QUESTION

A free-standing aluminium film of thickness t = 5 nm lies in vacuum and is crossed at normal incidence by the beam of an electron microscope. Energy losses are recorded at the in-plane wavevector q = 0.4 nm⁻¹, with a beam energy of 100 keV. The film is treated as a lossless free-electron gas with an assumed plasma energy Ep = ħωp = 15 eV.

Find the energies of the two coupled surface plasmons. Then predict the sign and size of their shifts, first by reasoning and then by calculation, when one condition is changed at a time:

(a) the thickness becomes 10 nm at the same q;
(b) the vacuum on both sides is replaced by a lossless dielectric of assumed constant permittivity ε_d = 2;
(c) the beam energy becomes 200 keV at the same scattering angle;
(d) the film is warmed by 20 K from 293 K, at the same q.

SOLUTION

1. Premises

The permittivity of the film relative to vacuum is ε(ω) = 1 − ωp²/ω², with ωp² = ne²/(ε₀m). Here n is the electron density, m the electron mass and e the elementary charge. The faces are sharp and lie at z = ±t/2. The same real permittivity ε_d > 0 holds on both sides, and q > 0.

The calculation is nonretarded. In a region of permittivity ε_j the full decay constant is √(q² − ε_j ω²/c²), and it is replaced by q. This requires |ε_j|ω²/(c²q²) ≪ 1. Over all the states calculated below, the largest value of this ratio is 0.029.

All plasmon energies below belong to this model, because they rest on the assumed Ep.

2. The two modes

Where ε ≠ 0, the potential obeys Laplace's equation in each region. The mirror symmetry of the film allows the solutions to be sorted into even and odd ones. Write x = qt/2.

Even potential: A cosh(qz) inside and B exp[−q(|z| − t/2)] outside. Continuity of the potential gives B = A cosh x. Continuity of the normal displacement gives ε A sinh x = −ε_d B. Hence

ε = −ε_d coth x,  ω_L² = ωp²/(1 + ε_d coth x).

Odd potential: sinh replaces cosh inside, and the outside potential changes sign between the two sides. The same two conditions give

ε = −ε_d tanh x,  ω_U² = ωp²/(1 + ε_d tanh x).

Since coth x > 1 > tanh x, the even mode L is the lower one and the odd mode U is the upper one. For qt → ∞ both hyperbolic functions tend to 1, and both frequencies tend to ωp/√(1 + ε_d).

3. Vacuum form and its mechanism

For ε_d = 1 the identities 1/(1 + coth x) = (1 − e^(−2x))/2 and 1/(1 + tanh x) = (1 + e^(−2x))/2 give, with E = ħω,

E_L² = (Ep²/2)(1 − e^(−qt)),  E_U² = (Ep²/2)(1 + e^(−qt)).

The same result follows from the charges on the faces. Let σ₁ and σ₂ be the charge amplitudes on the upper and lower face. A sheet of charge that varies with wavevector q produces a normal field σ e^(−qs)/(2ε₀) at distance s, directed away from a positive charge. Just inside the upper face the upward field is therefore

F = (−σ₁ + σ₂ e^(−qt))/(2ε₀).

This field accelerates the electrons, and the resulting current charges the face, so −ω²σ₁ = ε₀ωp²F. The lower face obeys the same equation with σ₁ and σ₂ exchanged. Equal charges (σ₂ = σ₁) weaken the restoring field and give mode L. Opposite charges (σ₂ = −σ₁) strengthen it and give mode U. The factor e^(−qt) is thus the coupling between the faces.

4. Starting values

With qt = 2, the coupling is e^(−qt) = 0.135. This gives

E_L = 9.863 eV and E_U = 11.302 eV.

They lie on either side of the uncoupled value Ep/√2 = 10.607 eV.

(a) THICKER FILM

Reasoning. A larger distance between the faces weakens their coupling. Mode L loses part of the opposing field and rises. Mode U loses part of the assisting field and falls.

The squares E_L² and E_U² move by equal and opposite amounts. The shift of each energy is the shift of its square divided by the sum of its old and new values. That sum is smaller for L, so L moves further.

The difference of the squares is E_U² − E_L² = Ep² e^(−qt). Doubling t multiplies it by the old coupling, 0.135. The gap E_U − E_L is this difference divided by E_U + E_L, and that sum grows as the coupling falls. The new gap must therefore be smaller than 0.135 times the old one, which sets an upper bound of 0.195 eV.

Calculation. At 10 nm the energies are E_L = 10.509 eV and E_U = 10.703 eV. Mode L rises by 0.65 eV and mode U falls by 0.60 eV. The gap is 0.194 eV, below the bound.

(b) DIELECTRIC ON BOTH SIDES

Reasoning. The mode conditions have the form −ε = ε_d X, with X = coth x for L and X = tanh x for U. A larger ε_d demands a more negative ε. Since ε = 1 − ωp²/ω², this requires a lower frequency, so both modes fall.

Relative to vacuum, each energy is multiplied by

√[(1 + X)/(1 + ε_d X)].

For ε_d > 1 this factor decreases as X grows. It runs from 1 at X = 0, through √[2/(1 + ε_d)] at X = 1, towards 1/√ε_d at large X. Mode L has X > 1, so its factor lies between 0.707 and 0.816. Mode U has X < 1, so its factor lies between 0.816 and 1. Mode L therefore suffers the larger relative fall.

For a small increase of ε_d from 1, the absolute fall of L is also the larger one. The derivative of the energy with respect to ε_d is −(Ep/2) X (1 + X)^(−3/2) at ε_d = 1, and the ratio of the derivatives, L to U, is √(coth x) > 1.

Calculation. For ε_d = 2 the energies are E_L = 7.877 eV and E_U = 9.443 eV. The factors are 0.799 and 0.836, each inside its predicted interval. Mode L falls by 1.99 eV and mode U by 1.86 eV. The gap widens from 1.44 eV to 1.57 eV.

(c) HIGHER BEAM ENERGY AT FIXED ANGLE

Reasoning. For normal incidence q = k sin θ, where θ is the scattering angle and k the wavenumber of the scattered electron. The energy loss is left out of k, so k follows from the beam energy K:

ħck = √[K(K + 2mc²)].

A faster beam has a larger k, so the same angle selects a larger q. In vacuum q and t enter through the product qt, so the shifts have the same signs as in (a): L rises and U falls.

Doubling K multiplies k by 2√[(K + mc²)/(K + 2mc²)], with K the old energy. The fraction (K + mc²)/(K + 2mc²) lies between 1/2 and 1, so k grows by a factor above √2 but less than doubles. The product qt grows by less than in (a), and both shifts must be smaller than there.

Calculation. The starting q corresponds to θ = 0.236 mrad. The wavenumber grows by the factor 1.48, which gives q = 0.590 nm⁻¹. The energies become E_L = 10.326 eV and E_U = 10.880 eV. Mode L rises by 0.46 eV and mode U falls by 0.42 eV. At the old q, a film of thickness 7.38 nm would have the same two energies.

The product qt is varied in the plot of both mode energies, with Ep = 15 eV held fixed, for vacuum and for a dielectric with ε_d = 2 on both sides. In each medium L rises and U falls as qt grows, and the vertical lines show that change (c) goes only part of the way from the start to (a). The dielectric lowers both modes at every qt shown.

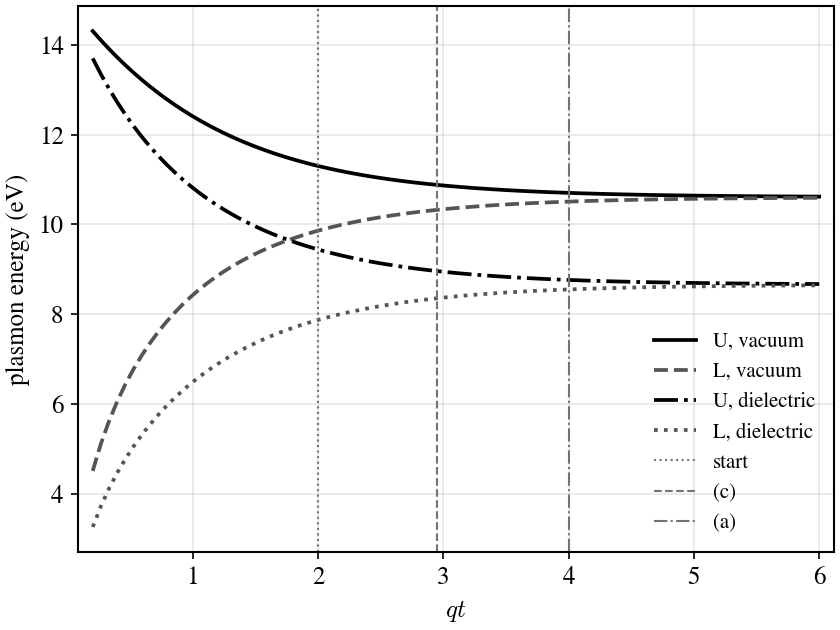

(d) WARMER FILM

Reasoning. The film is taken to expand freely and equally in all directions, with a fixed number of electrons and a fixed electron mass. The compiled linear expansion coefficient of bulk aluminium, α = 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL), is applied to the film and held constant. The linear strain is s = αΔT.

Two effects act together. The electron density falls as (1 + s)⁻³, so Ep falls as (1 + s)^(−3/2). The thickness grows as (1 + s), which raises L and lowers U as in (a). With u = qt, the logarithmic derivatives of the vacuum energies with respect to thickness are u/[2(e^u − 1)] for L and −u/[2(e^u + 1)] for U. To first order in s,

ΔE_L/E_L = −s {3/2 − u/[2(e^u − 1)]},
ΔE_U/E_U = −s {3/2 + u/[2(e^u + 1)]}.

Because e^u − 1 > u, the first brace lies between 1 and 3/2. The thickness effect opposes the density effect in mode L but cannot reverse it. In mode U the two effects add. Both modes fall, and U falls further, both relatively and absolutely.

Calculation. The strain is s = 4.62 × 10⁻⁴. The braces are 1.34 for L and 1.62 for U. Inserting the changed Ep and t into the full mode formulas gives a fall of 6.12 meV for L and 8.45 meV for U.

RESULTS

Start: E_L = 9.863 eV, E_U = 11.302 eV
(a) Thicker film: L up 0.65 eV, U down 0.60 eV
(b) Dielectric on both sides: L down 1.99 eV, U down 1.86 eV
(c) Higher beam energy: L up 0.46 eV, U down 0.42 eV
(d) Warmer film: L down 6.12 meV, U down 8.45 meV

Changes (a) and (c) weaken the coupling and draw the modes together. Change (b) lowers both modes and widens their gap. Change (d) lowers both, chiefly through the electron density.